## The Dyson orbital of a four-centre lone pair, read by (e,2e)

### General statement

Atomic units are used, except that energies are quoted in eV. An electron of momentum $\mathbf p_0$ ejects an electron from a molecule, and both outgoing electrons, $\mathbf p_1$ and $\mathbf p_2$, are detected in coincidence. The premises are these:

- the three fast electrons are plane waves;
- the incident electron collides with one target electron while the ion is a spectator (impulse approximation);
- the nuclei are fixed and heavy, and the molecules are randomly oriented.

Momentum conservation gives the target electron the momentum $\mathbf p=\mathbf p_1+\mathbf p_2-\mathbf p_0$ before the collision; the ion recoils with $-\mathbf p$. The amplitude factorises into a two-electron collision amplitude and the overlap

$$D_n(\mathbf p)=\langle\Psi_n^{N-1}|a_{\mathbf p}|\Psi_0^{N}\rangle=\sqrt{P_n}\,g_n(\mathbf p),\qquad \int|g_n|^2\,d^3p=1 .$$

Here $D_n$ is the Dyson amplitude, $g_n$ the normalised Dyson orbital and $P_n$ the pole strength. For one final ion state and an unpolarised beam, the cross section differential in both solid angles and one energy is

$$\sigma_n=(2\pi)^4\frac{p_1p_2}{p_0}\,f_{ee}\,P_n\,\bar\rho_n(p),\qquad \bar\rho_n(p)=\frac1{4\pi}\int|g_n(\mathbf p)|^2\,d\Omega_p .\tag{1}$$

The Mott factor, with $\eta=1/|\mathbf p_1-\mathbf p_2|$, $K_1=|\mathbf p_0-\mathbf p_1|$ and $K_2=|\mathbf p_0-\mathbf p_2|$, is

$$f_{ee}=\frac1{4\pi^4}\,\frac{2\pi\eta}{e^{2\pi\eta}-1}\left[\frac1{K_1^4}+\frac1{K_2^4}-\frac{\cos\!\big(\eta\ln(K_2^2/K_1^2)\big)}{K_1^2K_2^2}\right].$$

### Symmetric non-coplanar geometry

Let $p_1=p_2$, let both outgoing electrons make the angle $\theta$ with $\mathbf p_0$, and let their azimuths differ by $\pi+\phi$. The longitudinal component of $\mathbf p$ is $2p_1\cos\theta-p_0$. The two transverse momenta add to a vector of length $2p_1\sin\theta\,|\sin(\phi/2)|$. Hence

$$p^2=(2p_1\cos\theta-p_0)^2+\big(2p_1\sin\theta\sin(\phi/2)\big)^2 .\tag{2}$$

In this geometry $K_1^2=K_2^2=K^2=p_0^2+p_1^2-2p_0p_1\cos\theta$, so the bracket in $f_{ee}$ reduces to $1/K^4$ and does not depend on $\phi$. The angle enters through $\eta=1/(2p_1\sin\theta\cos(\phi/2))$ alone. Scanning $\phi$ therefore scans $p$.

### The model: four orbitals and two ion configurations

The model represents the fluorine lone pairs of CF$_4$. Four centres sit at the corners of a regular tetrahedron with edge $d$:

$$\mathbf R_i=\frac{d}{\sqrt8}\,(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

Each centre carries one Gaussian p orbital of width $a$ along a unit vector $\mathbf d_i$ parallel to $\hat{\mathbf z}\times\mathbf R_i$:

$$\mathbf d_i=\frac1{\sqrt2}\,(-1,1,0),\ (1,1,0),\ (-1,-1,0),\ (1,-1,0).$$

These vectors are tangential, perpendicular to the line from the centre of the tetrahedron to the site. Their equal-weight sum transforms like a rotation about $z$, which is a component of the representation $t_1$. The carbon 2s and 2p functions belong to $a_1$ and $t_2$, so they cannot mix in. The normalised orbital is

$$\tau(\mathbf r)=\frac1{2\sqrt{\mathcal N}}\sum_{i=1}^4\chi_i(\mathbf r),\qquad \chi_i=\left(\frac{2}{\pi^{3/2}a^5}\right)^{1/2}\mathbf d_i\cdot(\mathbf r-\mathbf R_i)\,e^{-|\mathbf r-\mathbf R_i|^2/2a^2}.$$

The neutral ground state is taken as a closed-shell determinant $|\Phi_0\rangle$ containing $\tau$. The ion has two configurations of the same symmetry and spin: the hole $|h\rangle=a_\tau|\Phi_0\rangle$, and a normalised two-hole–one-particle state $|s\rangle$. With a real coupling $v>0$, the matrix of binding energies is

$$M=\begin{pmatrix}\varepsilon_h&v\\ v&\varepsilon_s\end{pmatrix}.$$

### Pole strengths

Set $m=(\varepsilon_s+\varepsilon_h)/2$, $\delta=(\varepsilon_s-\varepsilon_h)/2>0$ and $\Omega=\sqrt{\delta^2+v^2}$. The eigenvalues are $\varepsilon_\mp=m\mp\Omega$. The lower eigenvector is proportional to $(\Omega+\delta,\,-v)$, so its weight on $|h\rangle$ is

$$P_-=\frac{(\Omega+\delta)^2}{(\Omega+\delta)^2+v^2}=\frac12\left(1+\frac{\delta}{\Omega}\right),\qquad P_+=1-P_-=\frac12\left(1-\frac{\delta}{\Omega}\right).\tag{3}$$

The operator $a_{\mathbf p}$ removes one electron and creates no particle–hole pair, so $\langle s|a_{\mathbf p}|\Phi_0\rangle=0$, while $\langle h|a_{\mathbf p}|\Phi_0\rangle=\tau(\mathbf p)$. Up to a sign, the two Dyson amplitudes are $\sqrt{P_\mp}\,\tau(\mathbf p)$. The main line and the satellite thus have the same normalised Dyson orbital and differ in pole strength.

For assumed energies $\varepsilon_h$ = 18 eV and $\varepsilon_s$ = 30 eV and an assumed coupling $v$ = 5 eV, the lines lie at 16.2 eV and 31.8 eV, with $P_-$ = 0.884 and $P_+$ = 0.116.

### The spherical average

The Fourier transform, with the convention $(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,d^3r$, gives

$$\tau(\mathbf p)=\frac{-i}{2\sqrt{\mathcal N}}\left(\frac{2a^5}{\pi^{3/2}}\right)^{1/2}e^{-a^2p^2/2}\sum_i(\mathbf d_i\cdot\mathbf p)\,e^{-i\mathbf p\cdot\mathbf R_i}.$$

A single centre would have the averaged density

$$\rho_a(p)=\frac{2a^5}{3\pi^{3/2}}\,p^2e^{-a^2p^2}.$$

The cross terms need the average over directions $\hat{\mathbf n}$ of $\mathbf p$. For a unit vector $\mathbf u$ along the line joining two centres and $x=pd$,

$$\big\langle n_\alpha n_\beta\,e^{ix\,\hat{\mathbf n}\cdot\mathbf u}\big\rangle=\delta_{\alpha\beta}\frac{j_1(x)}{x}-u_\alpha u_\beta\,j_2(x),$$

where $j_l$ are spherical Bessel functions. The six pairs fall into two classes:

| Pairs | Number | $\mathbf d_i\cdot\mathbf d_j$ | $(\mathbf d_i\cdot\mathbf u)(\mathbf d_j\cdot\mathbf u)$ |
|---|---|---|---|
| (1,4), (2,3) | 2 | $-1$ | $0$ |
| (1,2), (1,3), (2,4), (3,4) | 4 | $0$ | $1/4$ |

Each pair occurs twice in the squared sum. Relative to $\rho_a$, the four diagonal terms give 1 and the pairs give $\frac34\cdot2\,(-2j_1/x-j_2)$. With $3j_1/x=j_0+j_2$,

$$\bar\rho(p)=\frac{\rho_a(p)}{\mathcal N}\,I(pd),\qquad I(x)=1-j_0(x)-\tfrac52\,j_2(x).\tag{4}$$

Written out,

$$I(x)=1+\frac{3\sin x}{2x}+\frac{15\cos x}{2x^2}-\frac{15\sin x}{2x^3}.$$

The normalisation follows from the overlaps. With $s=d^2/4a^2$, parallel p orbitals overlap by $e^{-s}$ when perpendicular to the line joining them and by $(1-2s)e^{-s}$ when along it. The first class of pairs then has overlap $-e^{-s}$ and the second $-\frac12s\,e^{-s}$, so that

$$\mathcal N=1+\tfrac12\left(-2e^{-s}-2s\,e^{-s}\right)=1-(1+s)e^{-s}.\tag{5}$$

Two limits show what the interference does. For small $x$, $I\to x^4/280$, so $\bar\rho\propto p^6$, whereas a single centre has $\rho_a\propto p^2$. For large $x$, $I-1\to 3\sin x/(2x)$, an oscillation in $p$ with period $2\pi/d$. This is the bond oscillation of the lone pairs, and its period measures the distance between the fluorine centres.

### Numbers

Take an assumed edge $d$ = 4.0 bohr and an assumed width $a$ = 0.8 bohr. Then $\mathcal N$ = 0.986. The outgoing electrons have 600 eV each at $\theta$ = 45°, and the incident energy for line $n$ is the sum of the two outgoing energies and $\varepsilon_n$. For the main line $p_0$ = 9.45 and $p_1$ = 6.64. Equations (1)–(5) give, in atomic units:

| $\phi$ (degrees) | $p$ | $\rho_a(p)$ | $I/\mathcal N$ | $\bar\rho(p)$ | $\sigma_-$ |
|---|---|---|---|---|---|
| 5.00 | 0.414 | 0.00604 | 0.0247 | 1.49 × 10⁻⁴ | 8.65 × 10⁻⁷ |
| 10.0 | 0.821 | 0.0172 | 0.281 | 0.00482 | 2.79 × 10⁻⁵ |
| 15.0 | 1.23 | 0.0225 | 0.835 | 0.0188 | 1.09 × 10⁻⁴ |
| 20.0 | 1.63 | 0.0190 | 1.24 | 0.0235 | 1.36 × 10⁻⁴ |
| 25.0 | 2.03 | 0.0115 | 1.15 | 0.0132 | 7.59 × 10⁻⁵ |
| 30.0 | 2.43 | 0.00527 | 0.893 | 0.00471 | 2.70 × 10⁻⁵ |

The ratio $I/\mathcal N$ is below 1 in the second row, above 1 in the fourth and below 1 again in the last. Between $x=6$ and $x=8$ the factor $I$ has a maximum at $x$ = 6.99, which lies at $p$ = 1.75 for the assumed edge.

How does interference between the four centres reshape the momentum profile of a single centre? The plot compares $\bar\rho(p)$ with $\rho_a(p)$ for $d$ = 4.0 bohr and $a$ = 0.8 bohr. Interference strongly suppresses the density at small $p$ and shifts the maximum to larger $p$, where $\bar\rho$ rises above the single-centre curve before falling below it again.

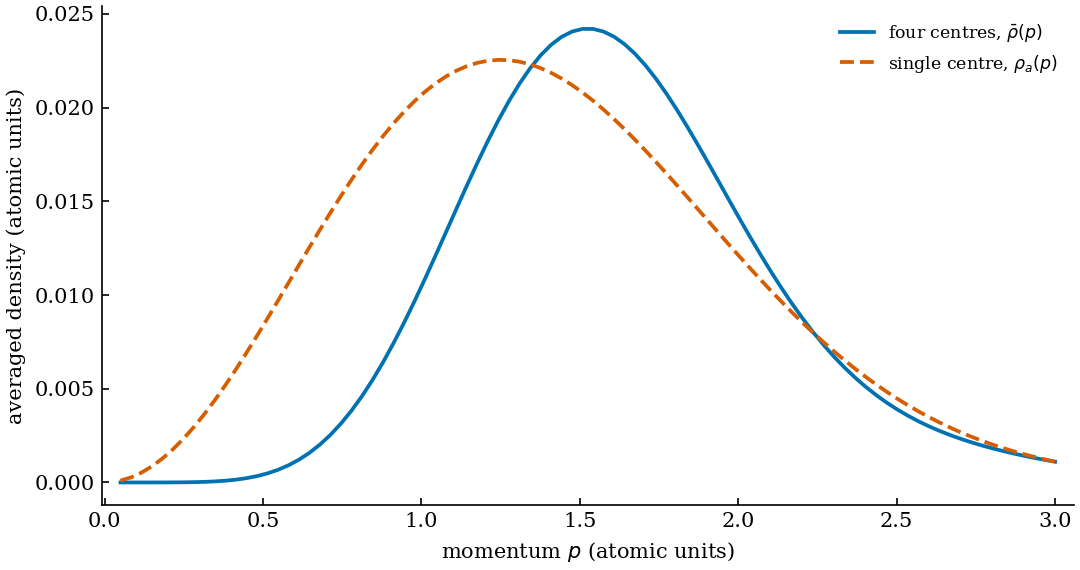

The cross sections refer to one component of $t_1$ and one spin. By symmetry the other components and the other spin have the same averaged profile, so summing over the six degenerate ion states multiplies $\sigma_-$ by 6.

### Comparison with the general statement

**The Mott factor.** The function $y/(e^y-1)$ falls with $y>0$, and $\eta$ grows with $\phi$ between 0 and $\pi$, so $f_{ee}$ falls along the scan. From $\phi=0$ to the last row it falls by 1.30 percent. The variation of $\sigma_-$ down the table is therefore mainly that of $\bar\rho$.

**The shape.** Dividing $\sigma_-$ by $(2\pi)^4(p_1p_2/p_0)f_{ee}$ leaves $P_-\bar\rho(p)$. This is the spherically averaged density of the Dyson orbital, including its oscillation, multiplied by a constant. The phase of $\tau(\mathbf p)$ and its dependence on direction do not survive the average.

**The pole strength.** Since $\bar\rho$ is normalised,

$$4\pi\int_0^\infty P_n\,\bar\rho(p)\,p^2\,dp=P_n .$$

The two lines together give $P_-+P_+=1$, the occupation of the spin orbital $\tau$ in $|\Phi_0\rangle$.

**The satellite.** The satellite needs a larger $p_0$, so equal angles do not mean equal $p$. The main line at $\phi$ = 20.0° has $p$ = 1.63, and by equation (2) the satellite reaches this momentum at $\phi$ = 19.96°. There $\sigma_+/\sigma_-$ = 0.127. The ratio of the kinematic factors $(p_1p_2/p_0)f_{ee}$ is 0.968, and dividing by it leaves 0.131, which is $P_+/P_-$ from equation (3). At equal $p$ the density cancels, so the intensity ratio, divided by the ratio of the kinematic factors, gives the ratio of the pole strengths. Within one line the pole strength is constant, so the shape, after division by the kinematic factor, gives the spherically averaged density of the Dyson orbital.